# Positron annihilation in two-component DFT: radius and depth of a vacancy from lifetimes

## Zero-density limit

Consider one positron of density $n_+$, with $\int n_+\,d^3r=1$, among fixed nuclei and spin-unpolarised electrons of density $n_-$. Both species have mass $m$ and move nonrelativistically; potentials are potential energies. Electron–positron correlation is taken to be local, with energy density $n_+\varepsilon_c(n_-)$ to first order in $n_+$.

For a positron delocalised over an unbounded host, $n_-$ equals the positron-free density $n$. The positron occupies the lowest state of

$$v_+=-v_C+\varepsilon_c(n),\tag{1}$$

where $v_C$ is the electrostatic potential that nuclei and electrons create for an electron. Its two-photon annihilation rate is

$$\lambda=K\int n_+\,n\,g(0;n)\,d^3r,\qquad K=\pi r_e^2c.\tag{2}$$

Here $r_e=\alpha^2a_0$, with fine-structure constant $\alpha$ and Bohr radius $a_0$, and $g$ is the pair correlation at contact. With $n=3/(4\pi r_s^3a_0^3)$, $g\to1$ at high density. If at low density the positron binds one electron into spin-averaged ground-state positronium, then $g\to r_s^3/6$ and the rate tends to $\lambda_0=\alpha^4c/(8a_0)$ = 2.01 ns⁻¹.

## Inverse problem

These data for a gallium vacancy in GaN are made for the exercise. Their errors are independent standard deviations.

| Quantity | Value |
|---|---|
| Bulk lifetime $\tau_b=1/\lambda_b$ | 160 ± 2 ps |
| Vacancy lifetime $\tau_v=1/\lambda_v$ | 235 ± 3 ps |
| Positron binding energy $E_b$ | 1.0 ± 0.1 eV |

The model has three premises:

- The contact value is $g=1+r_s^3/6$, which has both limits above.
- The host has uniform density $n_b$. The vacancy is a sphere of radius $R$ in which $v_+$ is lower by $V_0$ and the density is $fn_b$, with an assumed $f$ = 0.25.
- Equations (1) and (2), with unperturbed $n$, are adopted for the trapped positron too, although its density is finite.

Find $n_b$, $R$ and $V_0$.

**Solution.** The host density and the probability $P$ of finding the trapped positron outside the sphere are

$$n_b=\frac{\lambda_b-\lambda_0}{K},\qquad P=\frac{Q-f}{1-f},\qquad Q=\frac{\lambda_v-\lambda_0}{\lambda_b-\lambda_0}.\tag{3}$$

For $\lambda_b>\lambda_0$ and $f<Q<1$, the equation

$$P=\frac{\sin^2x}{1+y},\qquad y=-x\cot x,\tag{4}$$

has one root in $\pi/2<x<\pi$, and

$$R=\frac{\hbar y}{\sqrt{2mE_b}},\qquad V_0=\frac{E_b}{\cos^2x}.\tag{5}$$

The data give $Q$ = 0.530, $P$ = 0.373, $x$ = 2.06 and $y$ = 1.09. The inferred parameters, which belong to the model and not to the material, are

- $n_b$ = 5.67 × 10²³ cm⁻³, with a relative error of 1.8 %,
- $R$ = 2.13 ± 0.17 Å,
- $V_0$ = 4.6 ± 0.6 eV.

## Proof

**Potential.** With $w(r)=e^2/(4\pi\varepsilon_0r)$ and the nuclear potential $v_{\rm ext}$ of an electron, the energy functional is

$$E=F[n_-]+F[n_+]+\int v_{\rm ext}(n_--n_+)\,d^3r-\iint n_-(\mathbf r)\,w(|\mathbf r-\mathbf r'|)\,n_+(\mathbf r')\,d^3r\,d^3r'+E_c^{ep}.$$

Here $F=T_s+E_H+E_{xc}$ sums the kinetic, Hartree and exchange-correlation energies of one species, and $E_c^{ep}\to\int n_+\varepsilon_c(n_-)\,d^3r$. A single positron has no other positron to repel, so $F[n_+]=T_s[n_+]$: its Hartree and exchange-correlation terms cancel. Variation with respect to $n_+$ then gives (1), evaluated at $n_-$.

Variation with respect to $n_-$ adds $-\int w\,n_+\,d^3r'+n_+\varepsilon_c'(n_-)$ to the electron potential. For a positron spread over a region of linear size $L$, these terms scale as $L^{-1}$ and $L^{-3}$. They vanish as $L\to\infty$, leaving the positron-free equations for $n$.

**Rate.** Dirac's spin-averaged cross-section at relative speed $v\ll c$ is $K/v$. Multiplying by the flux $vng$ at the positron and averaging over $n_+$ gives (2). When lengths are scaled by $r_sa_0$, the Coulomb terms carry a factor $r_s$ relative to the kinetic terms, so the particles become uncorrelated as $r_s\to0$ and $g\to1$. Positronium has the relative wavefunction $e^{-r/2a_0}/\sqrt{8\pi a_0^3}$. Hence at low density $ng=1/(8\pi a_0^3)$, which gives $g=r_s^3/6$ and $\lambda_0=K/(8\pi a_0^3)$.

**Inversion.** The model's $g$ turns (2) into $\lambda=\lambda_0+K\int n_+n\,d^3r$. Thus $\lambda_b=\lambda_0+Kn_b$ and $\lambda_v=\lambda_0+Kn_b[P+f(1-P)]$, which is (3).

The nodeless radial function $u=r\psi$ is $\sin kr$ inside and $\sin(kR)\,e^{-\kappa(r-R)}$ outside, with $\hbar^2\kappa^2=2mE_b$ and $\hbar^2k^2=2m(V_0-E_b)$. Put $x=kR$ and $y=\kappa R$. Continuity of $u'$ requires $y=-x\cot x$, and (5) follows. The integral of $u^2$ is $(y+\cos^2x)/2\kappa$ inside and $\sin^2x/2\kappa$ outside, which gives (4). Differentiation yields

$$\frac{dy}{dx}=\frac{x^2+y+y^2}{x},\qquad \frac{d\ln P}{dx}=-\frac{D}{x(1+y)},\qquad D=x^2+3y(1+y).\tag{6}$$

Since $y>0$, $P$ falls monotonically from 1 to 0 across the interval, so the root is unique.

## Propagation of errors

To first order, at fixed $f$, (3) gives

$$\frac{\delta n_b}{n_b}=-\frac{\lambda_b^2\,\delta\tau_b}{\lambda_b-\lambda_0},\qquad \delta P=\frac{Q\lambda_b^2\,\delta\tau_b-\lambda_v^2\,\delta\tau_v}{(1-f)(\lambda_b-\lambda_0)}.$$

Differentiating (5), with $\tan x=-x/y$, and eliminating $\delta x$ by (6) gives

$$\frac{\delta R}{R}=-A\frac{\delta P}{P}-\frac{\delta E_b}{2E_b},\qquad \frac{\delta V_0}{V_0}=B\frac{\delta P}{P}+\frac{\delta E_b}{E_b},$$

$$A=\frac{(1+y)(x^2+y+y^2)}{yD},\qquad B=\frac{2x^2(1+y)}{yD}.$$

Here $A$ = 1.13 and $B$ = 1.46. Raising each datum by one standard deviation causes these shifts, in percent:

| Datum | $n_b$ | $R$ | $V_0$ |
|---|---|---|---|
| $\tau_b$ | -1.8 | -3.9 | 5.1 |
| $\tau_v$ | 0 | 5.2 | -6.7 |
| $E_b$ | 0 | -5.0 | 10.0 |
| Quadrature sum | 1.8 | 8.2 | 13.1 |

Each datum moves $R$ and $V_0$ in opposite directions. Summing the products of their shifts and dividing by both totals gives a correlation coefficient of -0.98. In $V_0R^2$ the binding energy cancels; its relative shift is $(B-2A)\,\delta P/P$, so it is fixed to 4.5 %, better than either factor.

The data do not determine $f$, because every $0\le f<Q$ reproduces them. An empty sphere, $f=0$, gives $R$ = 1.32 Å and $V_0$ = 9.0 eV. This change of premise moves the radius by more than three of its standard deviations.

Compared with the first-order error that the data leave at any one $f$, the change of $R$ across the plotted range of $f$ is large. The central curve follows from (3)–(5) at fixed $\tau_b$ = 160 ps, $\tau_v$ = 235 ps and $E_b$ = 1.0 eV, so every point on it reproduces the data equally well; the outer curves lie one standard deviation to either side. The radius rises from 1.32 Å for the empty sphere through 2.13 Å at the adopted $f$ = 0.25, and ever more steeply beyond, because a sphere with more electrons must hold more of the positron to give the same lifetime.

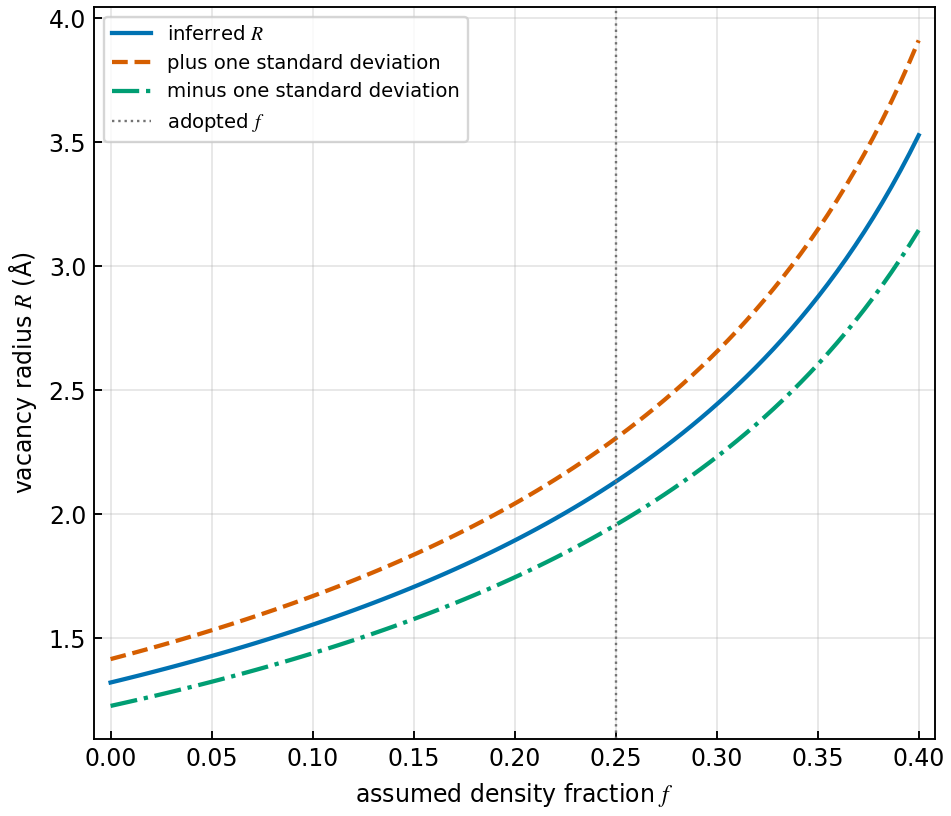

